# Current tail when protons replace sodium at a non-blocking anode

## Model and conventions

A glass of thickness $L$ carries a constant voltage $V$. The front position $s$ is measured from the anode, and the current density $J$ is positive from anode to cathode. The premises are:

- The anode supplies protons without limit, and each one replaces one sodium ion. The mobile-ion density $N$ is uniform, with charge density $q=eN$.
- A sharp front separates proton glass, of resistivity $\rho_1$, from sodium glass, of resistivity $\rho_0$. Both are ohmic and constant in time.
- The glass stays neutral, all of $V$ drops across it, and the cathode lets out whichever ion reaches it.
- At $t=0$ the front is at $s=0$.

The two layers are in series, and the front advances as sodium is swept out:

$$J=\frac{V}{\rho_0L+(\rho_1-\rho_0)s},\qquad J=q\,\frac{ds}{dt}.$$

Equating the two and integrating gives

$$\rho_0Ls+\tfrac12(\rho_1-\rho_0)s^2=\frac{Vt}{q}.$$

Squaring the denominator of $J$ and inserting this relation gives

$$J=\frac{V}{\sqrt{(\rho_0L)^2+2(\rho_1-\rho_0)Vt/q}},\qquad t\le t_L=\frac{qL^2(\rho_0+\rho_1)}{2V}.$$

At $t_L$ the front reaches the cathode. From then on $J=V/(\rho_1L)$.

## Dimensional analysis

The seven quantities $J,V,L,\rho_0,\rho_1,q,t$ span four independent dimensions, which leaves three groups:

$$j=\frac{J}{J_0},\quad r=\frac{\rho_1}{\rho_0},\quad \tau=\frac{t}{t_0},\qquad J_0=\frac{V}{\rho_0L},\quad t_0=\frac{q\rho_0L^2}{V}.$$

Before crossing,

$$j=\frac{1}{\sqrt{1+2(r-1)\tau}},\qquad \tau\le\frac{r+1}{2}.$$

The charge passed up to crossing is $qL$ per area, whatever $r$ is.

## Early and late times, for $r>1$

Let $X=2(r-1)\tau=t/t_*$, with

$$t_*=\frac{q\rho_0^2L^2}{2(\rho_1-\rho_0)V}.$$

Expanding $j=(1+X)^{-1/2}$ gives

$$J\simeq J_0\left(1-\frac{X}{2}\right)\quad(X\ll1),$$

$$J\simeq\sqrt{\frac{qV}{2(\rho_1-\rho_0)t}}\left(1-\frac{1}{2X}\right)\quad(X\gg1,\ t<t_L).$$

The leading tail does not contain $L$. The logarithmic slope is

$$\frac{d\ln J}{d\ln t}=-\frac{X}{2(1+X)},$$

which is $-1/4$ at $t_*$ if $r>\sqrt2$, and $-\tfrac12(1-1/r^2)$ just before crossing. Since $t_L/t_*=r^2-1$, a developed $t^{-1/2}$ tail requires $r\gg1$.

## Voltage, thickness and ion density

At fixed $t$, with $\rho_0$, $\rho_1$ and the other quantities held fixed and $r>1$, the same two expansions apply with $X=V/V_*=(L_*/L)^2=N_*/N$. The second crossover is the crossing condition $t=t_L$.

| Varied | Start of tail, $X=1$ (for $r>\sqrt2$) | Front has crossed |
|---|---|---|
| $V$ | $V_*=q\rho_0^2L^2/[2(\rho_1-\rho_0)t]$ | $V>qL^2(\rho_0+\rho_1)/(2t)$ |
| $L$ | $L_*=\sqrt{2(\rho_1-\rho_0)Vt/q}\,/\rho_0$ | $L<\sqrt{2Vt/[q(\rho_0+\rho_1)]}$ |
| $N$ | $N_*=2(\rho_1-\rho_0)Vt/(e\rho_0^2L^2)$ | $N<2Vt/[eL^2(\rho_0+\rho_1)]$ |

With rising $V$, the current therefore goes from $V/(\rho_0L)$ through $V^{1/2}$ to $V/(\rho_1L)$ when $r\gg1$.

## The two resistivities

These limits hold before crossing, with the other quantities fixed.

- **$r\gg1$ and $r\tau\gg1$:** $j\simeq(2r\tau)^{-1/2}\left[1+\dfrac{1}{2r}-\dfrac{1}{4r\tau}\right]$. The crossover $X=1$ lies at $r=1+1/(2\tau)$.
- **$\rho_1\to\rho_0$:** $j\simeq1-(r-1)\tau$.
- **$\rho_1\to0$, $\tau<1/2$:** $j\simeq(1-2\tau)^{-1/2}\left[1-\dfrac{r\tau}{1-2\tau}\right]$. The current rises, so there is no tail.

For $\rho_0$, define $a=Vt/(qL^2)$, which is a resistivity.

- **$\rho_0\to0$, $a<\rho_1/2$:** $J\simeq\sqrt{\dfrac{qV}{2\rho_1t}}\left[1+\dfrac{\rho_0}{2\rho_1}\right]$.
- **$\rho_0\to\infty$:** $J\simeq\dfrac{V}{\rho_0L}\left[1+\dfrac{a}{\rho_0}\right]$.
- **Crossover $X=1$:** $\rho_{0*}=-a+\sqrt{a^2+2a\rho_1}$.

## Numbers for a hydrated borosilicate surface

The model system is at 350 °C with $r=1000$. Its assumed parameters are $V=500$ V, $L=500$ µm, $\rho_0=4 \times 10^{4}$ Ω m at that temperature, and $N=2 \times 10^{21}$ cm⁻³. The results belong to this model, not to a measured glass.

- Initial current density: $J_0=25$ A/m²
- Start of the tail: $t_*=3.21$ s
- Crossing: $t_L=3.21 \times 10^{6}$ s
- Final current density: 0.0250 A/m²

| $t$ (s) | $J$ (A/m²) | Leading tail (A/m²) | Corrected tail (A/m²) | $s$ (µm) |
|---|---|---|---|---|
| 60 | 5.632 | 5.780 | 5.626 | 1.72 |
| 600 | 1.823 | 1.828 | 1.823 | 6.36 |
| 6000 | 0.5779 | 0.5780 | 0.5779 | 21.2 |

At $t=600$ s the other crossovers are $V_*=2.67$ V, $L_*=6.84$ mm and $\rho_{0*}=5.44 \times 10^{5}$ Ω m. By then the surface must have supplied $Ns=1.27 \times 10^{18}$ protons per cm².

Time $t$ is varied on logarithmic axes, with $V=500$ V, $L=500$ µm, $\rho_0=4 \times 10^{4}$ Ω m, $r=1000$ and $N=2 \times 10^{21}$ cm⁻³ held fixed. The current density leaves its initial plateau around $t_*$ and then follows the leading $t^{-1/2}$ tail. From $t_L$ on it stays constant, while the continued tail formula keeps falling.

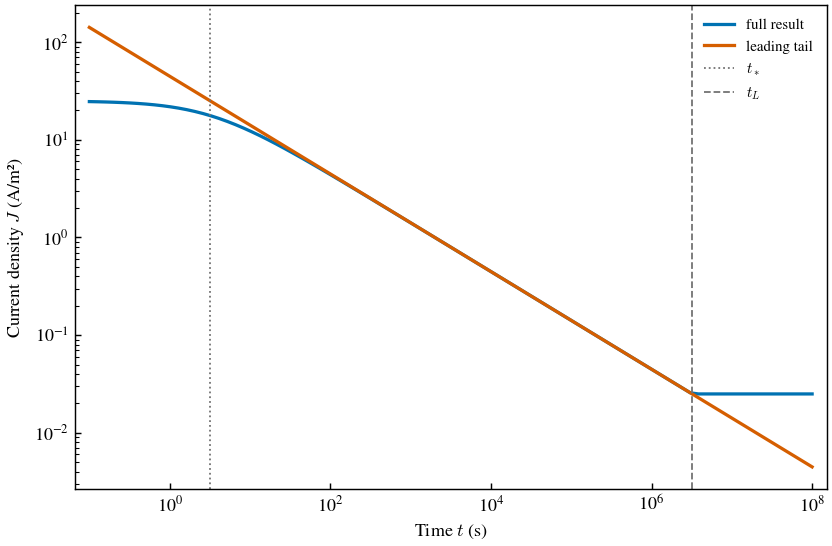

